\section{Fermi-level pinning and residual holes in a carbon-doped GaN buffer}

\subsection{The model and the question}

A uniform buffer layer is modelled on carbon-doped gallium nitride. Carbon enters the model as a single deep acceptor level, and the unintended donors are shallow and fully ionised. The layer is in thermal equilibrium, its bands are flat, and no contact or interface charge acts on it. The task is to find the Fermi level and the density of free holes at 425 K.

The acceptor density is $N_A=$ 10¹⁹ cm$^{-3}$ and the donor density is $N_D=$ 10¹⁸ cm$^{-3}$. The remaining parameters are assumed, and they are held fixed with temperature:
\begin{itemize}
\item an assumed band gap $E_g=$ 3.4 eV;
\item an assumed acceptor level $E_A=$ 0.9 eV above the valence-band edge;
\item an assumed degeneracy ratio $g=$ 4, defined as the number of states of the neutral acceptor divided by that of the ionised acceptor;
\item assumed density-of-states masses of 1.5 electron masses for holes and 0.2 electron masses for electrons.
\end{itemize}

All energies are measured from the valence-band edge $E_v$. The symbol $\phi=E_F-E_v$ denotes the Fermi level on this scale. For parabolic, spin-degenerate bands with $\phi$ and $E_g-\phi$ both much larger than $kT$, the free-carrier densities are
\begin{equation}
p=N_v e^{-\phi/kT},\qquad n=N_c e^{-(E_g-\phi)/kT},
\label{eq:carriers}
\end{equation}
with
\begin{equation}
N_{v,c}=2\left(\frac{m_{v,c}\,kT}{2\pi\hbar^2}\right)^{3/2}.
\label{eq:dos}
\end{equation}
At 425 K the thermal energy is 36.6 meV, $N_v$ is 7.77 × 10¹⁹ cm$^{-3}$ and $N_c$ is 3.78 × 10¹⁸ cm$^{-3}$.

\subsection{Wrong attempt: the Fermi level at midgap}

\textbf{This attempt is wrong, and so is its answer.}

Step 1. The buffer is insulating, so it holds few free electrons and few free holes.

Step 2. Few electrons means that the Fermi level is far from the conduction band. Few holes means that it is far from the valence band. It therefore lies at midgap:
\begin{equation}
\phi_{\rm wrong}=\frac{E_g}{2}.
\label{eq:wrong}
\end{equation}

Step 3. Inserting this level in equation (\ref{eq:carriers}) gives
\begin{equation}
p_{\rm wrong}=N_v e^{-E_g/2kT}.
\label{eq:pwrong}
\end{equation}

The wrong answer is a Fermi level 1.70 eV above the valence band and a hole density of 0.539 cm$^{-3}$.

\subsection{The symptom: the layer is not neutral}

A uniform layer with flat bands has no electric field, so by Gauss's law its charge density is zero. The net charge, counted in elementary charges per volume, is
\begin{equation}
Q(\phi)=p+N_D-n-N_A^-,
\label{eq:charge}
\end{equation}
where $N_A^-$ is the density of ionised acceptors. The midgap level lies far above the acceptor level on the scale of $kT$. The acceptors are therefore almost all filled with electrons: the occupation law derived below leaves 1.30 × 10¹⁰ cm$^{-3}$ of them neutral.

The negative acceptor charge then exceeds the positive donor charge by nearly $N_A-N_D$. With the free carriers included, the excess is 9.00 × 10¹⁸ cm$^{-3}$. The 0.539 cm$^{-3}$ holes of the wrong answer cannot balance it.

The sign of the excess also shows the direction of the error. When $\phi$ rises, $p$ falls while $n$ and $N_A^-$ grow, so $Q$ decreases steadily. Since $Q$ is negative at midgap, the level at which $Q=0$ lies below midgap.

\subsection{The faulty line}

The fault is in Step 2, at equation (\ref{eq:wrong}). Step 1 confines the Fermi level to an interval, and Step 2 picks the middle of that interval without a reason.

To see the interval, let ``insulating'' mean that $n$ and $p$ are each below a limit $n_0=$ 10¹⁰ cm$^{-3}$. Equation (\ref{eq:carriers}) turns this into
\begin{equation}
kT\ln\frac{N_v}{n_0}<\phi<E_g-kT\ln\frac{N_c}{n_0}.
\label{eq:window}
\end{equation}
At 425 K the bounds are 0.834 eV and 2.68 eV. Every Fermi level between them gives an insulating layer by this definition. The missing condition is neutrality, and it involves the charged impurities.

In an undoped layer neutrality reads $n=p$, which gives
\begin{equation}
\phi=\frac{E_g}{2}+\frac{kT}{2}\ln\frac{N_v}{N_c}.
\end{equation}
This is midgap apart from the logarithmic term. In the doped buffer neutrality reads $p-n=N_A^--N_D$. Small values of $p$ and $n$ then imply that $N_A^-$ is close to $N_D$. They do not imply that $n$ equals $p$.

\subsection{The mended derivation}

\paragraph{Occupation of the acceptor.} The ionised acceptor holds one electron more than the neutral one. Let the neutral state have energy zero and degeneracy $g$, and let the ionised state have energy $E_A$ and degeneracy 1. A common factor in the two degeneracies cancels, so their ratio suffices. The grand partition function of one acceptor is
\begin{equation}
Z=g+e^{(\phi-E_A)/kT}.
\end{equation}
The second term divided by $Z$ is the ionised fraction:
\begin{equation}
\frac{N_A^-}{N_A}=\frac{1}{1+g\,e^{(E_A-\phi)/kT}}.
\label{eq:occ}
\end{equation}

\paragraph{Neutrality.} Let $|p-n|$ be much smaller than both $N_D$ and $N_A-N_D$. The condition $Q=0$ then becomes $N_A^-=N_D$: each donor has given its electron to an acceptor. With equation (\ref{eq:occ}),
\begin{equation}
g\,e^{(E_A-\phi)/kT}=\frac{N_A}{N_D}-1=\frac{N_A-N_D}{N_D}.
\label{eq:balance}
\end{equation}
Both sides are positive because $N_A>N_D>0$. Taking the logarithm and solving for $\phi$ gives
\begin{equation}
E_F-E_v=E_A+kT\ln\frac{g\,N_D}{N_A-N_D}.
\label{eq:fermi}
\end{equation}

\paragraph{Residual holes.} Equation (\ref{eq:carriers}) needs the factor $e^{-\phi/kT}$, which follows from equation (\ref{eq:balance}):
\begin{equation}
p=\frac{N_v}{g}\,\frac{N_A-N_D}{N_D}\,e^{-E_A/kT}.
\label{eq:holes}
\end{equation}
The band gap has dropped out. The energy that sets the hole density is the distance from the valence band to the acceptor level.

\paragraph{Values.} In this buffer $gN_D$ is smaller than $N_A-N_D$, so the logarithm in equation (\ref{eq:fermi}) is negative and the Fermi level lies below the acceptor level. The separation is 29.7 meV. The Fermi level is 0.870 eV above the valence band, and the hole density is 3.72 × 10⁹ cm$^{-3}$.

\paragraph{Check of the premise.} The ratio $p/N_D$ is 3.72 × 10⁻⁹, and $p/(N_A-N_D)$ is smaller still. The electron density is 3.80 × 10⁻¹² cm$^{-3}$, which is below the hole density. The free carriers may therefore be dropped from the charge balance. A numerical solution of the full condition $Q=0$, with $p$ and $n$ retained, gives a Fermi level of 0.870 eV and a hole density of 3.72 × 10⁹ cm$^{-3}$.

The mended level also lies inside the interval of equation (\ref{eq:window}). The layer is insulating by the definition used there, although its Fermi level is far from midgap.

The densities of positive and negative charge, counted in elementary charges per volume, are plotted against the Fermi level at 425 K, with $N_A=$ 10¹⁹ cm$^{-3}$, $N_D=$ 10¹⁸ cm$^{-3}$ and the other model parameters held fixed. The two curves cross at 0.870 eV, where the layer is neutral. At midgap the negative charge exceeds the positive charge by a factor of 10.0.

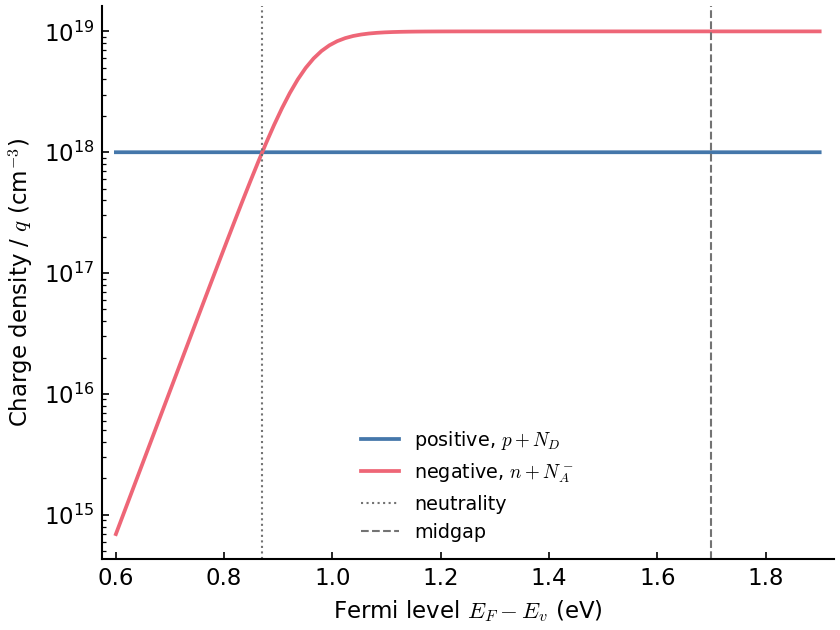

\subsection{The size of the error at 425 K}

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Wrong attempt & Mended result\\
\hline
$E_F-E_v$ (eV) & 1.70 & 0.870\\
$p$ (cm$^{-3}$) & 0.539 & 3.72 × 10⁹\\
$n$ (cm$^{-3}$) & 0.0262 & 3.80 × 10⁻¹²\\
$N_A^-$ (cm$^{-3}$) & 1.00 × 10¹⁹ & 1.00 × 10¹⁸\\
\hline
\end{tabular}
\end{center}

The slip places the Fermi level too high by 0.830 eV. Dividing equation (\ref{eq:holes}) by equation (\ref{eq:pwrong}) gives the error in the hole density:
\begin{equation}
\frac{p}{p_{\rm wrong}}=\frac{N_A-N_D}{g\,N_D}\,
\exp\!\left(\frac{E_g/2-E_A}{kT}\right).
\label{eq:ratio}
\end{equation}
The factor is 6.90 × 10⁹, or 9.8 decades. The wrong attempt underestimates the holes by this factor. Because the product $np$ does not depend on $\phi$, it overestimates the electrons by the same factor. The hole conductivity is $q\mu_p p$, so for a given hole mobility $\mu_p$ it is also underestimated by this factor.

\subsection{What pinning means here}

Equation (\ref{eq:fermi}) ties the Fermi level to $E_A$ through a logarithm. Its response to the donor density, at fixed $N_A$ and $T$, is
\begin{equation}
\frac{\partial\phi}{\partial\ln N_D}=kT\,\frac{N_A}{N_A-N_D}.
\label{eq:pin}
\end{equation}
When $N_D$ is much smaller than $N_A$, the response is close to $kT$ per unit of $\ln N_D$. As $N_D$ approaches $N_A$, the denominator goes to zero and the pinning weakens.

For a finite change, let the donor density double while $2N_D$ remains below $N_A$. The Fermi level rises by
\begin{equation}
\Delta\phi=kT\ln\frac{2(N_A-N_D)}{N_A-2N_D}.
\end{equation}
In this buffer the rise is 29.7 meV, and the hole density falls by a factor of 2.25. The level is pinned on the scale of the band gap, while the hole density still depends on compensation.

\subsection{A second test: the temperature slope}

Equation (\ref{eq:dos}) makes $N_v$ proportional to $T^{3/2}$. At fixed doping and fixed model parameters, equation (\ref{eq:holes}) therefore gives
\begin{equation}
\frac{\partial \ln\!\left(p/T^{3/2}\right)}{\partial(1/kT)}=-E_A.
\label{eq:slope}
\end{equation}
The wrong attempt gives $-E_g/2$ in place of $-E_A$.

The two predictions can be separated by computing the same buffer at 375 K. There the full neutrality condition yields 1.16 × 10⁸ cm$^{-3}$ holes. Together with the value at 425 K, this gives an activation energy of 0.900 eV. The midgap assumption would require 1.70 eV. The computed slope thus recovers the acceptor level and rejects the midgap one.